# Parallel critical field of a thin superconducting film

## 1. Premises

SI units are used. The pair charge is $-2e$ with $e>0$, and the flux quantum is $\Phi_0=h/2e=\pi\hbar/e$. The applied field is quoted as $B=\mu_0H$.

**P1.** The film is homogeneous and isotropic. It fills $|x|\le d/2$, is unbounded in $y$ and $z$, and lies between insulators in which the order parameter $\psi$ vanishes.

**P2.** The Gibbs free energy, measured from the normal state in the same applied field, is the volume integral of the Ginzburg–Landau density

$$g=\alpha|\psi|^2+\frac{\beta}{2}|\psi|^4+\frac{1}{2m^*}\left|(-i\hbar\nabla+2e\mathbf A)\psi\right|^2+\frac{(\nabla\times\mathbf A-\mathbf B)^2}{2\mu_0}. \tag{1}$$

There is no surface term. Free variation of $\psi$ at the faces then gives $(-i\hbar\,\partial_x+2eA_x)\psi=0$ at $x=\pm d/2$.

**P3.** The temperature is close to and below $T_c$. There $\alpha=-\alpha_0(1-T/T_c)$, and $\alpha_0$, $\beta$ and the pair mass $m^*$ are positive constants.

**P4.** The field acts on $\psi$ through the vector potential $\mathbf A$. Coupling to electron spins is left out.

**P5.** The film is thin: $d\ll\xi$, with the coherence length $\xi$ defined below.

## 2. Scales

In zero field (1) is smallest at $|\psi|^2=\psi_\infty^2=|\alpha|/\beta$, where $g=-\alpha^2/2\beta$. Define the thermodynamic critical field $B_c=\mu_0H_c$, the coherence length $\xi$ and the penetration depth $\lambda$ by

$$\frac{B_c^2}{2\mu_0}=\frac{\alpha^2}{2\beta},\qquad \xi^2=\frac{\hbar^2}{2m^*|\alpha|},\qquad \lambda^2=\frac{m^*\beta}{4\mu_0e^2|\alpha|}.$$

In the product $B_c^2\lambda^2\xi^2=\hbar^2/8e^2$ the material parameters cancel, so

$$\Phi_0=2\sqrt2\,\pi B_c\lambda\xi. \tag{2}$$

By P3, $\xi=\xi_0(1-T/T_c)^{-1/2}$ and $\lambda=\lambda_0(1-T/T_c)^{-1/2}$ with constants $\xi_0$ and $\lambda_0$.

With $\psi=\psi_\infty u$, the density (1) becomes

$$g=\frac{B_c^2}{\mu_0}\left[-|u|^2+\frac12|u|^4+\xi^2\left|\left(-i\nabla+\frac{2\pi}{\Phi_0}\mathbf A\right)u\right|^2\right]+\frac{(\nabla\times\mathbf A-\mathbf B)^2}{2\mu_0}. \tag{3}$$

## 3. Instability of the normal state

Expand (3) about the normal state, $u=0$ and $\nabla\times\mathbf A=\mathbf B$. A change of $\mathbf A$ adds a non-negative field energy at second order and first couples to $u$ at third order. Stability is therefore decided by the terms quadratic in $u$, with $\mathbf A$ the potential of the applied field.

Integrate these terms by parts. The boundary term vanishes by P2, leaving

$$\frac{B_c^2}{\mu_0}\int u^*\left(\xi^2L-1\right)u\,dV,\qquad L=\left(-i\nabla+\frac{2\pi}{\Phi_0}\mathbf A\right)^2.$$

This form can be negative when the lowest eigenvalue $E_0$ of $L$ lies below $1/\xi^2$. The normal state thus loses stability at

$$E_0(B)=\frac{1}{\xi^2}. \tag{4}$$

Take the field along $z$, parallel to the film, and choose $\mathbf A=Bx\,\hat{\mathbf y}$. Write $s=2\pi B/\Phi_0$. Since $L$ contains neither $y$ nor $z$, its eigenfunctions can be taken as

$$u=f(x)\,e^{i(ky+qz)}.$$

The wave number $q$ adds $q^2$ to the eigenvalue, so the lowest state has $q=0$. Setting $k=-sx_0$ gives

$$-f''+s^2(x-x_0)^2f=Ef,\qquad f'(\pm d/2)=0. \tag{5}$$

$E_0$ is the lowest eigenvalue of (5), minimised over $x_0$. The variational principle has two consequences here.

- If $x_0$ lies outside the film, moving it toward the nearer face lowers the potential at every point of the film. The minimum therefore has $|x_0|\le d/2$.
- At fixed $x_0$ the potential grows with $s$. Hence $E_0$ increases with $B$, and (4) has at most one solution.

## 4. Uniform order parameter

Let $\langle\cdots\rangle$ denote the average over the thickness. Average (5). The term $f''$ drops out by the boundary conditions:

$$E\,\langle f\rangle=s^2\left\langle(x-x_0)^2f\right\rangle.$$

At $s=0$ the lowest mode is a constant, and the next has eigenvalue $(\pi/d)^2$. By P5 this gap far exceeds the eigenvalue $1/\xi^2$ required by (4). To leading order $f$ is therefore uniform; Section 5 derives the correction. Then

$$E=\frac{s^2}{d}\int_{-d/2}^{d/2}(x-x_0)^2\,dx=s^2\left(\frac{d^2}{12}+x_0^2\right).$$

The minimum lies at $x_0=0$. In the gauge with $\mathbf A$ centred on the film, the phase of $\psi$ is thus uniform as well. Condition (4) reads

$$\left(\frac{2\pi B_\parallel}{\Phi_0}\right)^2\frac{d^2}{12}=\frac{1}{\xi^2}.$$

Solve for $B_\parallel=\mu_0H_\parallel$ and use (2) for the second form:

$$\boxed{B_\parallel=\frac{\sqrt3\,\Phi_0}{\pi\xi d}=2\sqrt6\,B_c\,\frac{\lambda}{d}} \tag{6}$$

Inserting $\xi(T)$ gives the temperature law

$$B_\parallel(T)=\frac{\sqrt3\,\Phi_0}{\pi\xi_0d}\left(1-\frac{T}{T_c}\right)^{1/2}. \tag{7}$$

## 5. Correction from the variation of $f$

Put $X=x/d$, $X_0=x_0/d$, $\varepsilon=sd^2$ and $\Lambda=Ed^2$. In this section primes denote $d/dX$. Equation (5) becomes

$$-f''+\varepsilon^2vf=\Lambda f,\qquad v=(X-X_0)^2,\qquad f'(\pm\tfrac12)=0.$$

Since $|X_0|\le\tfrac12$, the function $v$ lies between 0 and 1. At the field (6), $\varepsilon^2=12d^2/\xi^2$, which is small by P5. Expand

$$f=1+\varepsilon^2f_1+\varepsilon^4f_2+\dots,\qquad \Lambda=\varepsilon^2\Lambda_1+\varepsilon^4\Lambda_2+\dots$$

**Order $\varepsilon^2$.** The equation is $f_1''=v-\Lambda_1$. Its average gives $\Lambda_1=\tfrac1{12}+X_0^2$, the result of Section 4. One integration from $X=-\tfrac12$ gives

$$f_1'=\left(X^2-\frac14\right)\left(\frac X3-X_0\right).$$

**Order $\varepsilon^4$.** The equation is $f_2''=(v-\Lambda_1)f_1-\Lambda_2$. Average it and integrate by parts:

$$\Lambda_2=\langle f_1''f_1\rangle=-\left\langle f_1'^{\,2}\right\rangle=-\frac{1}{7560}-\frac{X_0^2}{30}.$$

The coefficient of $X_0^2$ in $\Lambda$ is $\varepsilon^2(1-\varepsilon^2/30)$. It is positive for small $\varepsilon$, so the minimum stays at $X_0=0$. Condition (4) becomes

$$\frac{\varepsilon^2}{12}\left(1-\frac{\varepsilon^2}{630}+\dots\right)=\frac{d^2}{\xi^2}.$$

Insert $\varepsilon^2=12d^2/\xi^2$ in the bracket and take the square root:

$$B_\parallel=\frac{\sqrt3\,\Phi_0}{\pi\xi d}\left[1+\frac{d^2}{105\,\xi^2}+O\!\left(\frac{d^4}{\xi^4}\right)\right]. \tag{8}$$

For $X_0=0$, integrating $f_1'$ gives $f_1(\tfrac12)-f_1(0)=-1/192$. To this order the amplitude at the faces is lower than at the centre by the fraction $d^2/16\xi^2$. This justifies the uniform $f$ under P5.

## 6. Screening and the order of the transition

Equation (6) locates an instability. It is the equilibrium critical field if no state of finite amplitude has negative free energy at a higher field. To test this, keep $u=f$ real and uniform, let $f$ be finite, and let $\mathbf A=A(x)\,\hat{\mathbf y}$ adjust. Primes again denote $d/dx$.

By (2), $B_c^2\xi^2(2\pi/\Phi_0)^2=1/2\lambda^2$, so (3) becomes

$$g=\frac{B_c^2}{\mu_0}\left(-f^2+\frac{f^4}{2}\right)+\frac{1}{2\mu_0}\left[\frac{f^2A^2}{\lambda^2}+(A'-B)^2\right].$$

Variation of $A$ gives $A''=f^2A/\lambda^2$ with $A'(\pm d/2)=B$. The solution is

$$A=\frac{B\lambda}{f}\,\frac{\sinh(fx/\lambda)}{\cosh w},\qquad w=\frac{fd}{2\lambda}.$$

Integrate the square bracket in $g$ across the film. By parts, $f^2A^2/\lambda^2+A'^2$ contributes $2BA(d/2)$. The terms $-2BA'+B^2$ contribute $-4BA(d/2)+B^2d$. The sum is $B^2d\,(1-\tanh w/w)$, so

$$\langle g\rangle=\frac{B_c^2}{\mu_0}\left(-f^2+\frac{f^4}{2}\right)+\frac{B^2}{2\mu_0}\left(1-\frac{\tanh w}{w}\right). \tag{9}$$

Use $1-\tanh w/w=w^2/3-2w^4/15+\dots$ and set $\eta=B/B_\parallel$, with $B_\parallel$ from (6):

$$\frac{\mu_0\langle g\rangle}{B_c^2}=-(1-\eta^2)f^2+\frac12\left(1-\frac{\eta^2d^2}{5\lambda^2}\right)f^4+O(f^6). \tag{10}$$

The quadratic term changes sign at $\eta=1$, in agreement with Section 4.

The two terms shown in (10) are also a lower bound for every $f$. The proof uses $d(\tanh w)/dw=1-\tanh^2w$ for $w\ge0$:

1. From $\tanh w\le w$, integration gives $\tanh w\ge w-w^3/3$.
2. Hence $\tanh^2w\ge w^2-2w^4/3$. This follows by squaring for $w^2\le3$, and the right side is negative for larger $w$.
3. A second integration gives $\tanh w\le w-w^3/3+2w^5/15$, that is, $1-\tanh w/w\ge w^2/3-2w^4/15$.

**Case $d<\sqrt5\,\lambda$.** At $\eta=1$ the bound gives $\langle g\rangle>0$ for all $f>0$. Since (9) increases with $B$, the same holds for $\eta>1$. Just below $\eta=1$, minimising (10) gives

$$f^2\simeq\frac{1-\eta^2}{1-d^2/5\lambda^2}.$$

The amplitude vanishes continuously. The transition is of second order and occurs at $B_\parallel$.

**Case $d>\sqrt5\,\lambda$.** At $\eta=1$ the quartic coefficient is negative, so states with $\langle g\rangle<0$ persist above $B_\parallel$. The transition is of first order, and (6) is the limit of metastability of the normal state.

Equations (6) and (7) therefore give the equilibrium critical field under P1–P5 together with $d<\sqrt5\,\lambda$.

## 7. Thickness from two critical fields

Equation (6) fixes the product $\xi d$. The instability in a perpendicular field supplies $\xi$ separately.

Take the field along $x$ and $\mathbf A=By\,\hat{\mathbf z}$. For $u\propto e^{iqz}$,

$$L=-\partial_x^2-\partial_y^2+(q+sy)^2.$$

The $x$ part has cosine modes between the faces, and the $y$ part is a harmonic oscillator. The eigenvalues are

$$E=\left(\frac{n\pi}{d}\right)^2+(2l+1)s,\qquad n,l=0,1,2,\dots$$

Thus $E_0=s$, and (4) gives

$$B_\perp=\frac{\Phi_0}{2\pi\xi^2}=\frac{\Phi_0}{2\pi\xi_0^2}\left(1-\frac{T}{T_c}\right). \tag{11}$$

Solve (6) and (11), taken at the same temperature, for the two lengths:

$$\xi=\sqrt{\frac{\Phi_0}{2\pi B_\perp}},\qquad \boxed{d=\frac{1}{B_\parallel}\sqrt{\frac{6\Phi_0B_\perp}{\pi}}},\qquad \frac d\xi=2\sqrt3\,\frac{B_\perp}{B_\parallel}. \tag{12}$$

Neither $T_c$ nor $\lambda$ enters (12). The last relation tests P5 from the two fields themselves. By (7) and (11), $B_\perp/B_\parallel^2$ is independent of temperature, so under P1–P5, and to leading order in $d/\xi$, readings of the instability fields (6) and (11) at different temperatures return the same $d$. By Section 6, the equilibrium parallel field is such a reading when $d<\sqrt5\,\lambda$.

## 8. Illustration: the LaAlO₃/SrTiO₃ interface

Model the superconducting channel at the interface as a uniform slab obeying P1–P4. Take $T_c$ = 250 mK and the made-up readings in the first three columns of the table. The last two columns follow from (12) with $\Phi_0$ = 2.068 × 10⁻¹⁵ Wb.

| $T$ (mK) | $B_\perp$ (mT) | $B_\parallel$ (T) | $\xi$ (nm) | $d$ (nm) |
|---|---|---|---|---|
| 225 | 9.0 | 0.60 | 191 | 9.94 |
| 235 | 5.4 | 0.46 | 247 | 10.04 |
| 245 | 1.8 | 0.27 | 428 | 9.87 |

**Temperature laws.** The perpendicular fields follow (11) with $\xi_0$ = 60.5 nm. The three thicknesses differ from their mean by up to 0.89 %, so the parallel fields follow (7) to that accuracy.

The critical fields (7) and (11) are plotted against $T_c-T$ on logarithmic axes, together with the made-up readings, for $T_c$ = 250 mK, $\xi_0$ = 60.5 nm and the mean thickness $d$ = 10.0 nm. The parallel field has slope 1/2 and the perpendicular field slope 1. The ratio $B_\parallel/B_\perp$ therefore grows toward $T_c$, while $B_\perp/B_\parallel^2$, which fixes the thickness, stays constant.

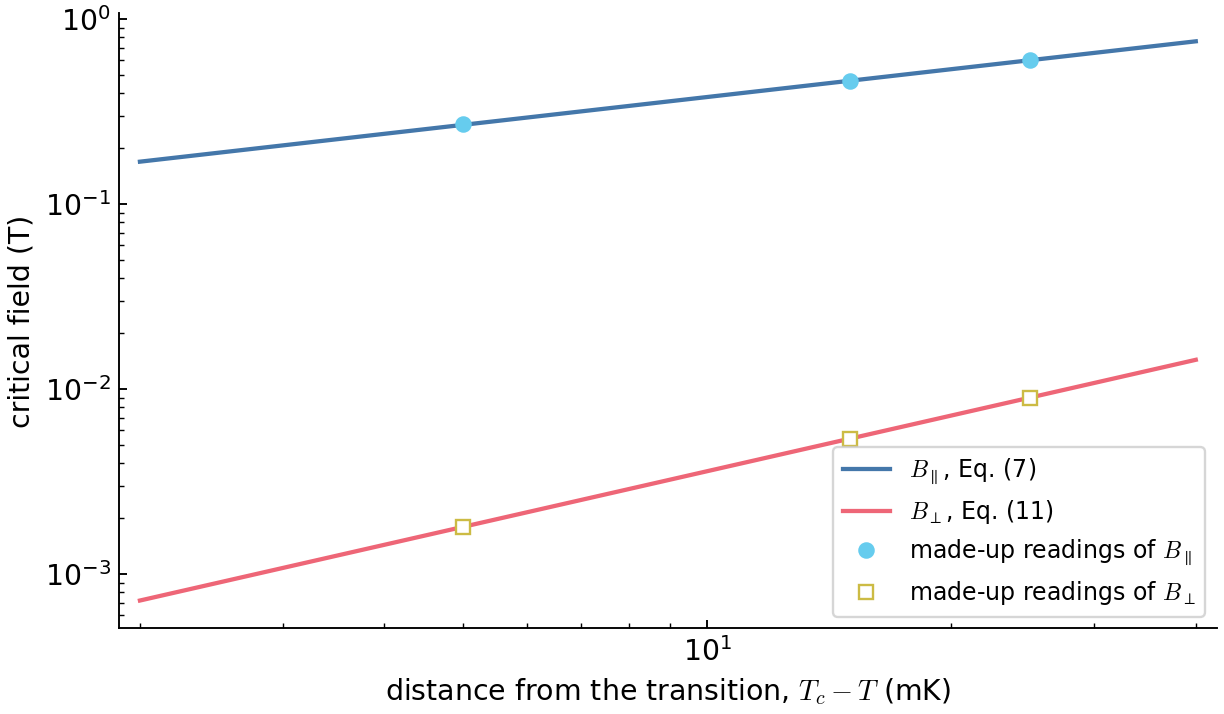

**Thin-film condition.** The ratio $d/\xi$ is largest at the lowest temperature, where it is 0.052. The correction in (8) raises the extracted thickness there by the fraction 2.6 × 10⁻⁵, which is smaller than the spread of the three values.

**Order of the transition.** Take an assumed model parameter $\lambda_0$ = 1000 nm. Since $\lambda\ge\lambda_0$, the ratio $d/(\sqrt5\,\lambda)$ stays below 0.0044. The model's transition in a parallel field is therefore of second order, and (6) is its equilibrium critical field.

**Result.** The thickness of the model slab, averaged over the three readings, is $d$ = 10.0 nm. With the room-temperature lattice constant of SrTiO₃, 3.905 Å (compiled value, Zhang 2017), this corresponds to about 25 unit cells.